APPENDIX. THE REFLECTED-POWER FLOOR OF FREQUENCY-ONLY TUNING

Conventions. Voltages and currents vary as exp(+jωt) and are given as peak amplitudes, so a current I delivers the power ½|I|²R to a resistance R. Forward and reflected power refer to the input of the match and to a real line resistance R₀. With input impedance Z_in, the reflected fraction is

ρ = P_ref/P_for = |(Z_in − R₀)/(Z_in + R₀)|².

The match is linear and lossless. At each frequency in the tuning range there is a load Z_m(ω) = R_m + jX_m, with R_m > 0, that gives Z_in = R₀. It is called the matched load. An asterisk denotes the complex conjugate.

PROBLEM 1. Reflection expressed at the load

A load Z = R + jX, with R > 0, replaces the matched load. Express ρ through Z and Z_m.

Solution. The fraction ρ depends on Z_in and R₀ alone. It may therefore be evaluated with a source of internal resistance R₀ and open-circuit amplitude V. For this source P_for = |V|²/(8R₀), whatever the load. Because the match is lossless, the load receives

P = P_for − P_ref ≤ P_for.

Seen from the load, source and match form a Thévenin source with voltage V_T and impedance Z_T = R_T + jX_T. Hence

P = ½|V_T|² R/|Z + Z_T|².

The matched load receives P_for, so V_T is not zero. If R_T were zero or negative, a suitable choice of Z would make P arbitrarily large, against the bound P ≤ P_for. So R_T > 0, and P has a single maximum, |V_T|²/(8R_T), at Z = Z_T*. The matched load reaches the upper bound P_for and must be this maximum. It follows that

Z_T = Z_m*, |V_T|² = 8R_m P_for.

Insertion gives P/P_for = 4R_m R/|Z + Z_m*|². With the reactance error x = X − X_m,

ρ = 1 − 4R_m R/[(R + R_m)² + x²]
  = [(R − R_m)² + x²]/[(R + R_m)² + x²].   (A1)

PROBLEM 2. The floor

The match was set for the load resistance R₁, and the load resistance is now R₂. Take the narrow-band premise: over the tuning range R_m stays at R₁ and R₂ does not depend on frequency, while x does.
(a) Find the smallest ρ that frequency tuning can reach.
(b) Find the values of R₂ for which this floor does not exceed a budget ρ_b, with 0 < ρ_b < 1.

Solution. (a) With R_m = R₁ and R = R₂, the derivative of (A1) is

dρ/dx = 8R₁R₂x/[(R₁ + R₂)² + x²]².

It has the sign of x, so ρ grows with |x| and is smallest at x = 0:

ρ ≥ ρ_min = [(R₂ − R₁)/(R₂ + R₁)]².   (A2)

Equality holds at a frequency where x vanishes. Frequency enters (A1) through x alone under the stated premise, so the resistance error remains after the reactance error has gone.

(b) The condition |R₂ − R₁|/(R₂ + R₁) ≤ √ρ_b, solved for R₂ on either side of R₁, gives

R₁(1 − √ρ_b)/(1 + √ρ_b) ≤ R₂ ≤ R₁(1 + √ρ_b)/(1 − √ρ_b).   (A3)

The two limits have the geometric mean R₁.

PROBLEM 3. The frequency shift that cancels the reactance error

Since X_m = −X_T, the error x = X + X_T is the total reactance around the loop of Thévenin source and load. Let this loop be a series L-C branch in which C combines all series capacitances, including that of the load. It resonates at the original frequency: ω₀²LC = 1. The load reactance then changes by δX, taken as independent of frequency over the tuning range.
(a) Find the new frequency at which x = 0.
(b) Find the slope dX_b/dω of an L-C branch whose own reactance X_b is not zero.

Solution. (a) With 1/C = ω₀²L the condition is

ωL − ω₀²L/ω + δX = 0, or ω² + (δX/L)ω − ω₀² = 0.

The positive root is

ω = −δX/(2L) + √[ω₀² + (δX/(2L))²].

Expansion in δX gives

δω = ω − ω₀ = −δX/(2L) + δX²/(8L²ω₀) + …   (A4)

To first order δω = −δX/(2L), and in ordinary frequency δf = −δX/(4πL). An added inductive reactance, δX > 0, calls for a lower frequency.

(b) For X_b = ωL − 1/(ωC),

dX_b/dω = L + 1/(ω²C) = 2L − X_b/ω.   (A5)

The slope 2L thus belongs to a branch at resonance. If X_b is balanced by another element, the second term of (A5) and the slope of that element both enter the shift.

PROBLEM 4. An L-network and its moving resistance

A match consists of a capacitor C_p across its input, followed by a series L-C branch to the load. As before, C includes the series capacitance of the load. Let q = ωC_pR₀, and let the match be set at ω₀ for R₁ < R₀.
(a) Find R_m(ω) and the setting of q.
(b) Find the slope of the loop reactance at ω₀.
(c) Find the first-order change of the floor when the frequency moves by δω and R₂ ≠ R₁.

Solution. (a) The resistance R₀ in parallel with C_p has the impedance

R₀/(1 + jq) = R₀/(1 + q²) − jR₀q/(1 + q²).

The series branch adds no resistance, so R_m = R₀/(1 + q²). The condition R_m(ω₀) = R₁ gives

q₀ = √(R₀/R₁ − 1).

Since q is proportional to ω, differentiation yields

δR_m/R₁ = −2(1 − R₁/R₀) δω/ω₀.   (A6)

(b) The loop reactance is x = ωL − 1/(ωC) − R₀q/(1 + q²). At ω₀ it vanishes, so the branch has X_b = R₀q₀/(1 + q₀²) = R₁q₀. By (A5) the branch contributes the slope 2L − R₁q₀/ω₀. The parallel pair contributes R₀q₀(q₀² − 1)/[ω₀(1 + q₀²)²]. The sum is

dx/dω = 2L − 2R₁²q₀/(R₀ω₀) = 2L(1 − κ), κ = R₁²q₀/(R₀ω₀L).   (A7)

The shift that cancels a small δX is therefore δω = −δX/[2L(1 − κ)]. It reduces to −δX/(2L) for κ → 0.

(c) At x = 0 the reflected fraction is [(R₂ − R_m)/(R₂ + R_m)]². Its logarithmic derivative with respect to R_m, taken at R₁, is −4R₂/(R₂² − R₁²). With (A6),

δρ/ρ_min = K δω/ω₀, K = 8R₁R₂(1 − R₁/R₀)/(R₂² − R₁²).   (A8)

For R₂ > R₁ an upward shift raises the reflection at x = 0, and a downward shift lowers it. The bound (A2) thus rests on the premise of a fixed R_m, and (A8) gives the first-order correction when R_m moves.

PROBLEM 5. A SiH₄/N₂O deposition at 27.12 MHz

The load resistance of a SiH₄/N₂O deposition discharge drifts from R₁ = 5 Ω to R₂ = 6 Ω. The match was set for R₁ at 27.12 MHz, and its elements stay fixed while the generator frequency is tuned. The model assumes R₀ = 50 Ω, a forward power of 500 W, a series inductance L = 1 µH and a reactance drift of magnitude |δX| = 2 Ω.
(a) Find the reflected power before tuning and at the narrow-band floor.
(b) Find the frequency shift.
(c) Compare the floor with a budget of 1 % reflected power.
(d) Repeat the minimisation for the L-network of Problem 4, for both signs of δX.
(e) Find the change of C_p that would remove the resistance error at 27.12 MHz.

Solution. (a) Before tuning, (A1) with |x| = |δX| gives ρ = 4 %, or 20 W. At x = 0, (A2) gives

ρ_min = [(6 − 5)/(6 + 5)]² = 0.826 %.

Of the forward power, 4.13 W is still reflected and 496 W reaches the load. The floor ρ_min follows from the two resistances alone. The value before tuning also depends on the assumed δX.

(b) For the resonant branch of Problem 3, the first-order shift has the magnitude

|δf| = |δX|/(4πL) = 159 kHz,

or 0.587 % of the original frequency. The frequency goes up for δX < 0 and down for δX > 0.

(c) The upper limit in (A3) is R₂ = 6.11 Ω. The drifted resistance of 6 Ω lies below it, so the narrow-band floor meets the budget.

(d) Here q₀ = 3, κ = 0.00880 and K = 19.6. The reflected fraction is computed from the full input impedance of the L-network and minimised over frequency:

δX = −2 Ω: δf = +159 kHz, R_m = 4.95 Ω, ρ = 0.925 %
δX = +2 Ω: δf = −162 kHz, R_m = 5.05 Ω, ρ = 0.733 %

The first minimum lies above the narrow-band floor of 0.826 %, the second below it. This is the order predicted by (A8): the upward shift moves R_m away from R₂, and the downward shift moves it towards R₂.

The reflected fraction ρ of the L-network is plotted on a logarithmic scale against the frequency shift δf for both signs of δX, with R₁ = 5 Ω, R₂ = 6 Ω, R₀ = 50 Ω, L = 1 µH and |δX| = 2 Ω held fixed. The curves cross at 4 % before tuning, and each falls to a nonzero minimum on its own side of δf = 0. The minimum for δX < 0 lies slightly above the narrow-band floor, the one for δX > 0 slightly below it.

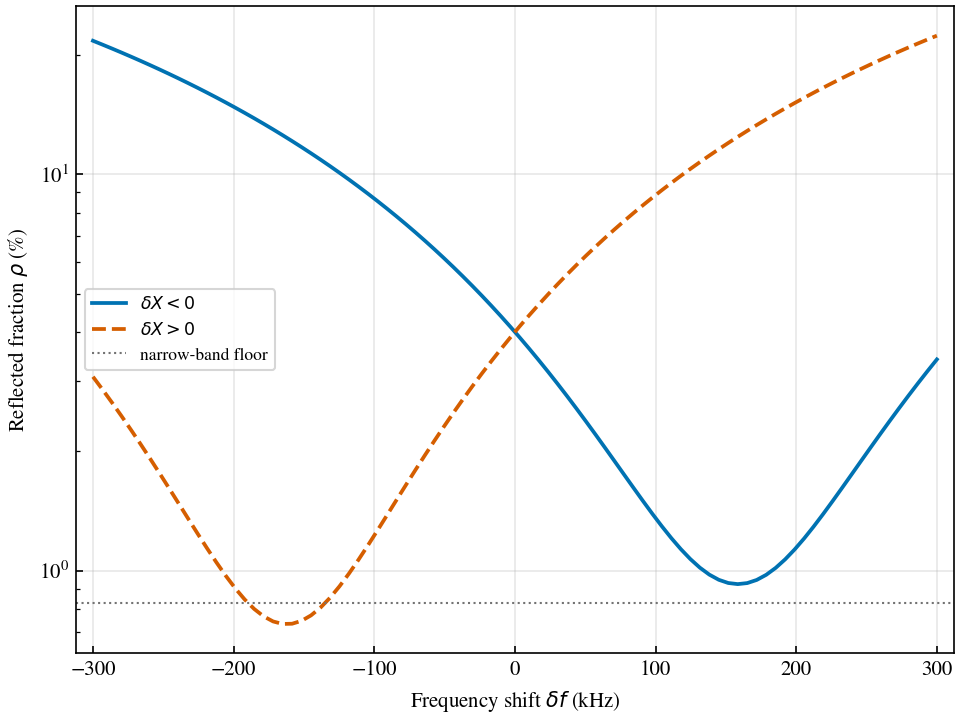

(e) The condition R_m = R₂ at the original frequency requires C_p = √(R₀/R₂ − 1)/(ω₀R₀). The capacitance must fall from 352 pF to 318 pF. The series branch must then be readjusted until x = 0 at that frequency. Both terms in the numerator of (A1) vanish, and with them the reflected power. Two errors, one in resistance and one in reactance, have been removed by two independent adjustments.